# Appendix: The sharp conflict distance in the clique bound on cut masks

## The bound and its assumption

Cut holes are treated as a finite set of distinct points in the plane. Conflicting cuts must go on different masks, and $w$ is the size of the largest group of mutually conflicting cuts. The cuts are taken in order of increasing $x$, with ties ordered by $y$. Each receives the lowest-numbered mask not held by an earlier cut that conflicts with it. If no cut has more than $K$ earlier conflicts, this greedy assignment uses $N\le K+1$ masks.

The assumption examined here is that one sharp distance $D$ decides every pair: cuts closer than $D$ conflict, and all others do not.

Put the origin at a cut $v$. Two other cuts at radii $r_1\ge r_2$, separated by an angle $\Delta$, are a distance $d$ apart, where

$$d^2=(r_1-r_2)^2+4r_1r_2\sin^2(\Delta/2). \tag{1}$$

The assumption enters twice. First, it confines the earlier conflicts of $v$ to the left half-disc of radius $D$. Second, it makes the cuts in a sector of angle $\pi/3$ of that half-disc conflict with one another, because Eq. (1) gives $d^2\le r_1^2-r_2(r_1-r_2)<D^2$. Together with $v$ they form a mutually conflicting group, so the sector holds at most $w-1$ of them. Three sectors cover the half-disc, hence $K=3(w-1)$ and

$$N\le 3w-2. \tag{2}$$

## Replacing the distance by a band

Let pairs closer than $D$ conflict, and let pairs at a distance $R=(1+\varepsilon)D$ or more be free, with $\varepsilon>0$. A pair in the band $D\le d<R$ may go either way. The number $w$ now refers to the actual conflicts, those in the band included. We also require all cuts to be at least $s$ apart, with $0<s<D$.

The count behind Eq. (2) fails for any $\varepsilon>0$. Place four cuts on a circle about $v$ of radius between $D$ and $R$, with successive chords of length $D$. Each chord subtends less than $\pi/3$, so all four fit to the left of $v$. Let them conflict with $v$ but not with one another. Then $w=2$, yet $v$ has four earlier conflicts instead of at most three. This layout still takes two masks: what fails is the count that supplies the guarantee.

## The first correction

The earlier conflicts of $v$ now lie in the half-annulus $s\le r<R$. Narrow the sectors to the angle whose outer chord is $D$:

$$\theta=2\arcsin\frac{D}{2R}.$$

Within one sector Eq. (1) gives

$$d^2\le f(r_1,r_2)=(r_1-r_2)^2+r_1r_2\frac{D^2}{R^2}.$$

The function $f$ is convex, being the squared length of a vector linear in $r_1$ and $r_2$. At the corners of the square $s\le r_1,r_2\le R$ it satisfies $f(R,R)=D^2$, $f(s,s)<D^2$ and

$$f(R,s)-D^2=\frac{R-s}{R}\left[R(R-s)-D^2\right].$$

A pair of radii below $R$ is a weighted mean of the corners with positive weight on $(s,s)$. Therefore $d<D$, and each sector again holds at most $w-1$ conflicts of $v$, provided

$$R(R-s)\le D^2. \tag{3}$$

Three such sectors leave a wedge uncovered. Its angle $\varphi$ and outer chord $b$ are

$$\varphi=\pi-3\theta=2\sqrt3\,\varepsilon+O(\varepsilon^2),$$

$$b=2R\cos\frac{3\theta}{2}=\sqrt{4R^2-D^2}\left(1-\frac{D^2}{R^2}\right).$$

The number of conflicts in the wedge has two limits. If $\varphi\le\theta$, that is, if

$$R\le\frac{D}{2\sin(\pi/8)}, \tag{4}$$

the wedge fits inside a fourth sector and holds at most $w-1$. If $b<s$, Eq. (1) gives $s^2\le(r_1-r_2)^2+b^2$ for any two cuts in the wedge, so their radii differ by at least $g=\sqrt{s^2-b^2}$. Then $k$ cuts require $(k-1)g<R-s$. Under conditions (3) and (4) the greedy assignment thus obeys

$$N\le 3w-2+m,\qquad m=\min\left(w-1,\left\lceil\frac{R-s}{g}\right\rceil\right), \tag{5}$$

with $m=w-1$ when $b\ge s$.

As $\varepsilon\to0^+$, the ratio $(R-s)/g$ tends to $D/s-1$ from above. For a sufficiently narrow band the correction is therefore

$$m_0=\min\left(w-1,\lfloor D/s\rfloor\right).$$

Although the wedge angle vanishes with $\varepsilon$, the correction to the bound remains a finite step, because a thin wedge can still hold a radial row of cuts.

## Size in a dense routing block

Take a model block with an assumed track pitch of $s=$ 30 nm and the same minimum spacing of cuts along a track. Assume also $D=$ 70 nm and $w=$ 5. A group of this size fits on the tracks: a cut and its four nearest neighbours on a square grid of pitch $s$ span $2s<D$. Equation (2) guarantees that 13 masks suffice.

Condition (3) is here the stricter of the two and allows $\varepsilon$ up to 0.237. Equation (5) gives the following values for four assumed band widths.

| $\varepsilon$ | $R$ (nm) | $\varphi$ (degrees) | $b$ (nm) | $m$ | Bound on $N$ |
|---|---|---|---|---|---|
| 0.01 | 70.7 | 1.96 | 2.42 | 2 | 15 |
| 0.05 | 73.5 | 9.38 | 12.0 | 2 | 15 |
| 0.1 | 77 | 17.8 | 23.8 | 3 | 16 |
| 0.2 | 84 | 32.3 | 46.7 | 4 | 17 |

In the last row $b>s$, and the bound is $4w-3$.

The relative band width $\varepsilon$ is varied in the figure over the range allowed by condition (3), at fixed $s=$ 30 nm, $D=$ 70 nm and $w=$ 5, and the bound of Eq. (5) is drawn with and without rounding $(R-s)/g$ up. Even the narrowest band raises the bound from the sharp-distance value of 13 to 15. The bound steps up again each time the unrounded curve passes a whole number, first at $\varepsilon=$ 0.0814, until it levels off at $4w-3=$ 17.

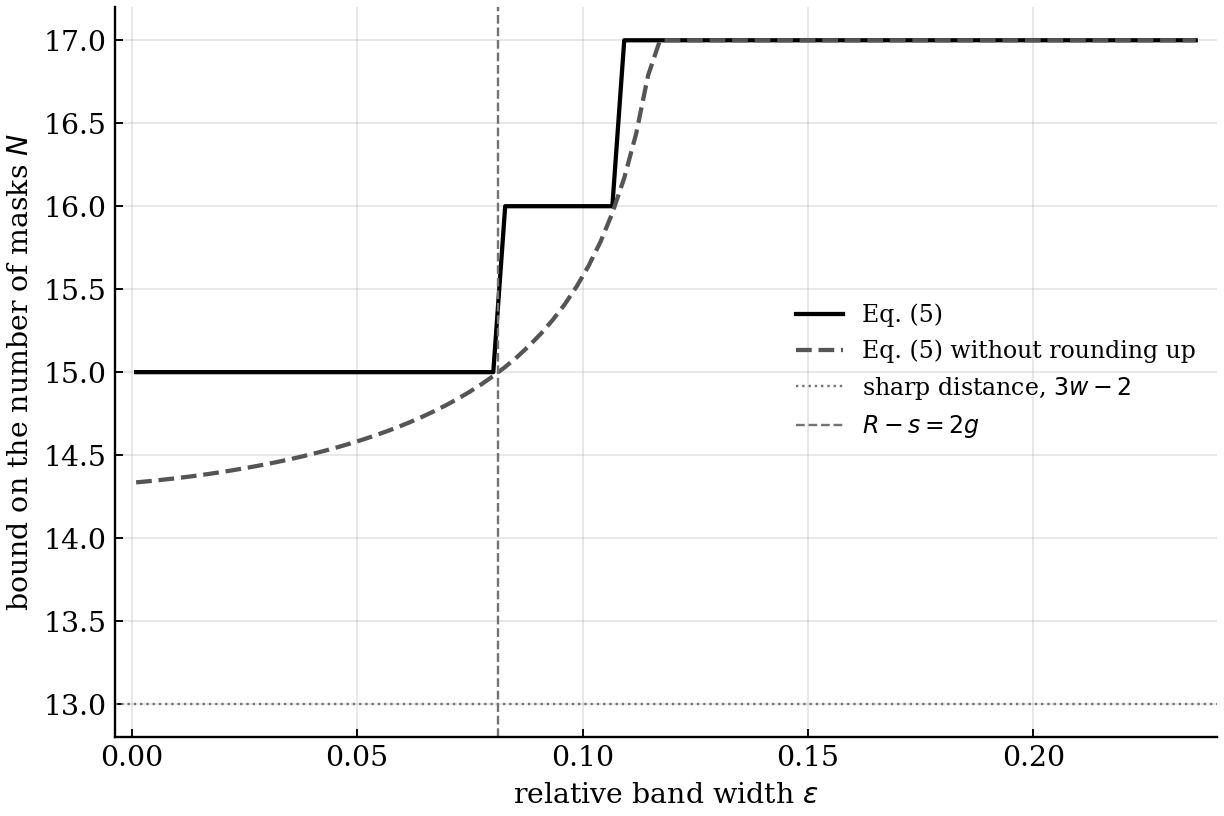

The first correction in this model is $m_0=$ 2 masks, or 15 percent of the sharp-distance bound. Since $(R-s)/g$ increases with $R$, the correction keeps this value until $R-s=m_0g$. That happens at $\varepsilon=$ 0.0814, so 15 masks suffice for any band up to 5.7 nm wide, to the figures shown, provided $w$, with the conflicts in the band included, is still 5.